Tunnelling suppression of the Curie point in the transverse Ising model

A ferroelectric bit is stored as one of two states with opposite polarisation and equal free energy. This tutorial derives the condition under which a lattice of tunnelling protons has two such states. It then applies the condition to a model crystal of the KH2PO4 kind under pressure.

Model and conventions

Each hydrogen bond holds one proton with two equivalent sites, left and right. A pseudospin one-half describes it: Sz = +1/2 for the left site and Sz = −1/2 for the right site. The operator Sx exchanges the sites. The Hamiltonian is

H = −W Σi Sx,i − (1/2) Σij Jij Sz,i Sz,j

The double sum runs over ordered pairs, so the factor 1/2 counts each pair once. The couplings obey Jij = Jji and Jii = 0, and J0 = Σj Jij is positive and the same for every site i. W > 0 is the tunnelling energy. All of W, Jij and J0 are energies, k is the Boltzmann constant, and the spin operators carry no factor ħ. The order parameter is m = ⟨Sz⟩, which lies between −1/2 and +1/2. The polarisation is taken as proportional to m.

PROBLEM 1. One proton in a biased double well

A single pseudospin has H1 = −W Sx − a Sz, where a is a bias energy between the two sites. Find its energy levels, its thermal average x(a) = ⟨Sz⟩, and the sign of the slope dx/da.

Solution

In the basis (left, right) the matrix of H1 has the rows (−a/2, −W/2) and (−W/2, +a/2). Its trace is zero, and its square is (W² + a²)/4 times the unit matrix. With

h = √(W² + a²)

the levels are therefore −h/2 and +h/2. At zero bias they are separated by W.

The partition function is 2 cosh(h/2kT), so the free energy is

F1(a) = −kT ln[2 cosh(h/2kT)]

Because a enters H1 as −a Sz, the average is x = −dF1/da. With dh/da = a/h this gives

x(a) = (a/2h) tanh(h/2kT)

A second derivative gives

dx/da = W² tanh(h/2kT)/(2h³) + a²/[4kT h² cosh²(h/2kT)]

The first term is positive and the second is not negative, so x rises with a at every bias. At a = 0 the slope is

χ0 = tanh(W/2kT)/(2W)

This is the response of one isolated proton. As T → 0 it tends to 1/(2W), a finite value: tunnelling keeps the proton from following an arbitrarily small bias completely.

PROBLEM 2. From the lattice to one proton

Replace the interacting lattice by independent protons, each in the same trial bias a. Use the Gibbs–Bogoliubov inequality to find the equation that the best a must satisfy.

Solution

For N sites the trial Hamiltonian is H0 = Σi (−W Sx,i − a Sz,i). The Gibbs–Bogoliubov inequality bounds the true free energy F:

F ≤ F0 + ⟨H − H0⟩0

Here F0 = N F1(a), and the average is taken in the thermal state of H0. In that state different sites are independent, so ⟨Sz,i Sz,j⟩0 = x² for i ≠ j. The tunnelling terms of H and H0 cancel. Per site, the coupling contributes −J0 x²/2 and the removal of the trial bias contributes +a x. The bound per site is

Φ(a) = F1(a) + a x − J0 x²/2

The mean-field state is the one with the lowest Φ. Differentiate, using dF1/da = −x:

dΦ/da = −x + x + a dx/da − J0 x dx/da = (a − J0 x) dx/da

Problem 1 showed that dx/da is positive. Stationary points therefore satisfy

a = J0 x

At such a point m = x, and each proton sees the bias J0 m produced by the others. Inserting x(a) gives the self-consistency equation

m = (J0 m/2h) tanh(h/2kT), with h = √(W² + J0² m²)

The value m = 0 is a solution at every temperature. The next problem decides when it is the stable one.

PROBLEM 3. When do two stored states appear?

Show that Φ has either one minimum at m = 0 or two equal minima at m = ±m0, and find the condition that separates the cases.

Solution

Write the slope of Φ as

dΦ/da = a [1 − g] dx/da, with g = (J0/2h) tanh(h/2kT)

The behaviour of g follows from the function tanh(u)/u with u = h/2kT. Its derivative is

d/du [tanh(u)/u] = [2u − sinh(2u)]/[2u² cosh²(u)]

For u > 0, sinh(2u) exceeds 2u, so the derivative is negative. Since h grows with |a|, g falls steadily as |a| grows, and it tends to zero for large |a|. Its largest value is at a = 0:

g(0) = (J0/2W) tanh(W/2kT) = J0 χ0

Two cases follow.

Case 1: g(0) ≤ 1. Then 1 − g is positive for every a ≠ 0. Φ rises on both sides of a = 0, and the single minimum is m = 0. No polarisation remains without a bias.

Case 2: g(0) > 1. Then Φ first falls as a leaves zero, and it rises again after g has passed through 1. This happens once for positive a. Because Φ depends on a² alone, the same happens for negative a. There are two minima, m = +m0 and m = −m0, with equal free energy: the two states of the bit.

The condition for order is therefore

(J0/2W) tanh(W/2kT) > 1

As g(0) falls towards 1 from above, the point where g = 1 moves continuously to a = 0. The order parameter m0 thus goes to zero without a jump.

PROBLEM 4. The Curie temperature and the tunnelling limit

Find the Curie temperature Tc, and the largest W for which it exists.

Solution

The boundary between the two cases is g(0) = 1:

tanh(W/2kTc) = 2W/J0

Define the tunnelling ratio w = 2W/J0. For a positive temperature the left side lies between 0 and 1. A solution therefore exists if w < 1, and none exists if w ≥ 1. In the second case g(0) is below 1 at every positive temperature, and the lattice stays disordered. Ferroelectric order at a positive temperature thus requires

W < J0/2

For w < 1 the equation can be inverted:

kTc = W/[2 artanh(w)]

As W → 0, artanh(w)/w → 1, and the Curie temperature tends to T0 = J0/(4k). Division by T0 gives a form with one variable:

Tc/T0 = w/artanh(w)

Set A = artanh(w), so that the ratio is tanh(A)/A. Problem 3 showed that this function falls with A, and A rises with w. Tunnelling therefore lowers Tc at fixed J0, from T0 at w = 0 to zero as w → 1. For small w the expansion artanh(w) = w + w³/3 + … gives

Tc/T0 = 1 − w²/3 + terms of order w⁴

The first reduction is quadratic in the tunnelling energy.

PROBLEM 5. How deep are the two states at low temperature?

For w < 1 and T → 0, find m0 and the depth of the two minima of Φ below the disordered state m = 0.

Solution

As T → 0 the hyperbolic tangent tends to 1, and the condition g = 1 becomes h = J0/2. With h² = W² + J0² m0² this gives

m0 = (1/2) √(1 − w²)

Tunnelling reduces the stored polarisation even at zero temperature, because the ground state of each proton keeps an amplitude on the other site.

For the depth, use Φ = −h/2 + a x − J0 x²/2, the zero-temperature form. In the ordered state h = J0/2, a = J0 m0 and x = m0, so

Φ(ordered) = −J0/4 + J0 m0²/2 = −J0(1 + w²)/8

In the disordered state a = 0 and h = W, so

Φ(disordered) = −W/2 = −J0 w/4

The difference is the depth per proton:

D = J0 (1 − w)²/8

Near the limit, m0 vanishes as the square root of 1 − w, while D vanishes as its square. At fixed J0, halving the distance 1 − w divides the depth by four. The energy that separates the stored states from the disordered state thus fades faster than the polarisation that marks them.

PROBLEM 6. Response of the disordered lattice

An external field adds −e Σi Sz,i to H, where e is a small bias energy. Find the slope dm/de at e = 0 in the disordered state above Tc, or at any positive temperature if w ≥ 1.

Solution

The bound Φ gains the term −e x, and its slope becomes (a − J0 x − e) dx/da. The stationary point satisfies a = J0 x + e. In the disordered case with g(0) < 1, the expression a − J0 x = a(1 − g) rises steadily with a, so there is one solution.

For small e the average is x = χ0 a to first order. Hence m = χ0 (J0 m + e), and

dm/de = χ0/(1 − J0 χ0) = 1/[2W coth(W/2kT) − J0]

The denominator reaches zero when tanh(W/2kT) = 2W/J0. The response diverges at the same Tc that the minimum of Φ gave. For w > 1 the denominator is positive at every temperature, and as T → 0 the slope tends to 1/(2W − J0). The lattice then polarises under a field and returns to m = 0 when the field is removed.

PROBLEM 7. The final drop of the Curie temperature

Find how Tc approaches zero as w → 1 from below, and what this means for a control variable p that raises w smoothly.

Solution

Set δ = 1 − w. Then artanh(w) = (1/2) ln[(2 − δ)/δ], and

Tc/T0 = 2(1 − δ)/ln[(2 − δ)/δ]

As δ → 0 this tends to the simpler law

Tc/T0 → 2/ln(2/δ)

in the sense that the ratio of the two sides tends to 1. The logarithm grows slowly, so Tc stays substantial until δ is very small and then falls steeply.

The slope confirms this. With A = artanh(w),

d(Tc/T0)/dw = 1/A − w/[A² (1 − w²)]

Since 1 − w² = 1/cosh²(A), the product A²(1 − w²) tends to zero as A → ∞. The second term therefore diverges, and the slope tends to −∞. If p changes J0 smoothly and raises w at a finite positive rate, the curve Tc(p) meets the axis Tc = 0 vertically.

PROBLEM 8. A model crystal of the KH2PO4 kind under pressure

Let pressure p weaken the coupling and strengthen the tunnelling linearly:

J0(p) = Ja (1 − α p)
W(p) = Wa (1 + β p)

The assumed parameters are Ja = 50 meV, Wa = 10 meV, α = 0.2 per GPa and β = 0.3 per GPa. All results below belong to this model, not to a measured crystal.

(a) At what pressure pc does order disappear at every positive temperature?
(b) How do Tc and the zero-temperature depth D change on the way?
(c) At what pressure is order lost at a fixed operating temperature of 60 K?
(d) What is the small-field response at 2.2 GPa and 60 K?

Solution

(a) The limit is W(pc) = J0(pc)/2, or 2Wa(1 + β pc) = Ja(1 − α pc). Solving for pc gives

pc = (Ja − 2Wa)/(α Ja + 2β Wa) = 1.88 GPa

W rises and J0 falls with pressure, so w rises. Order therefore exists at low temperature below pc, and it is absent at every positive temperature from pc up to 1/α = 5 GPa, where J0 itself reaches zero.

At pc the coupling is still J0 = 31.2 meV. Without tunnelling, this coupling would give a Curie temperature J0/(4k) of 90.7 K. The loss of order at pc is thus caused by tunnelling, which has overtaken a coupling that is still finite.

(b) Insert J0(p) and W(p) into w = 2W/J0, kTc = W/[2 artanh(w)] and D = J0(1 − w)²/8:

p = 0: w = 0.400, Tc = 137 K, D = 2.25 meV
p = 1.0 GPa: w = 0.650, Tc = 97.3 K, D = 0.613 meV
p = 1.5 GPa: w = 0.829, Tc = 71.1 K, D = 0.129 meV
p = 1.8 GPa: w = 0.963, Tc = 45.2 K, D = 0.00562 meV

Between the first and the last line, D falls by a larger factor than Tc. The Curie temperature alone therefore understates how shallow the stored states have become.

Pressure p runs from zero to just below pc in the figure, which shows Tc and the zero-temperature depth D, each divided by its value at p = 0, for fixed Ja = 50 meV, Wa = 10 meV, α = 0.2 per GPa and β = 0.3 per GPa. The depth falls early and flattens out towards zero, while the Curie temperature stays well above it and turns steeply downwards only near the end of the range.

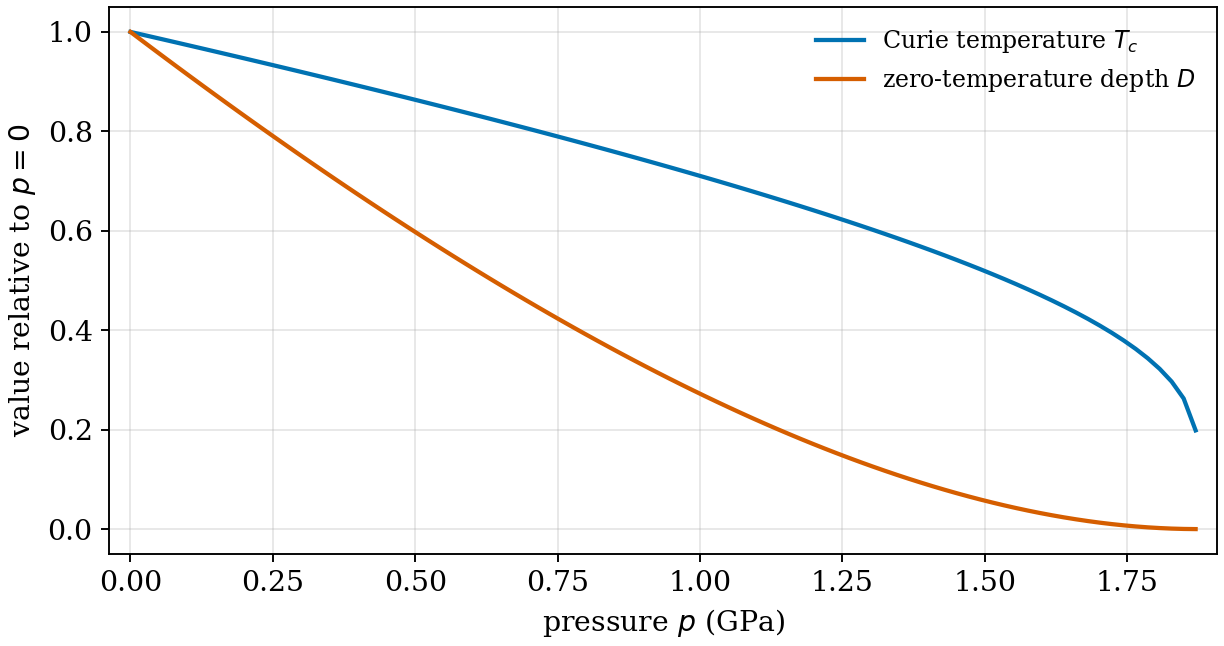

At 99 percent of pc the Curie temperature is 33.8 K, which is 0.247 of its value at zero pressure. The remaining drop to zero takes place within the last 0.0187 GPa. This is the vertical approach found in Problem 7.

(c) At fixed T, order is lost where g(0) = 1, that is, where

tanh[W(p)/2kT] = 2W(p)/J0(p)

The quantity g(0) = J0 tanh(W/2kT)/(2W) falls with pressure, because J0 falls and tanh(W/2kT)/W falls as W rises. There is therefore one crossing. For T = 60 K it lies at

p = 1.66 GPa

This is below pc. Between the two pressures the crystal is disordered at 60 K, but cooling restores the two stored states. Above pc cooling does not restore them.

(d) At 2.2 GPa the model has J0 = 28 meV and W = 16.6 meV, so w = 1.19, which is above 1. Problem 6 gives at 60 K

dm/de = 1/[2W coth(W/2kT) − J0] = 0.125 per meV

The pseudospins still respond to a field, but m returns to zero with the field, and no bit is retained.

The complete result is tanh(W/2kTc) = 2W/J0, with ferroelectric order at positive temperature if and only if W < J0/2. It rests on the premises used here: spin-half pseudospins, equal sites with J0 > 0, and independent protons in one uniform trial bias.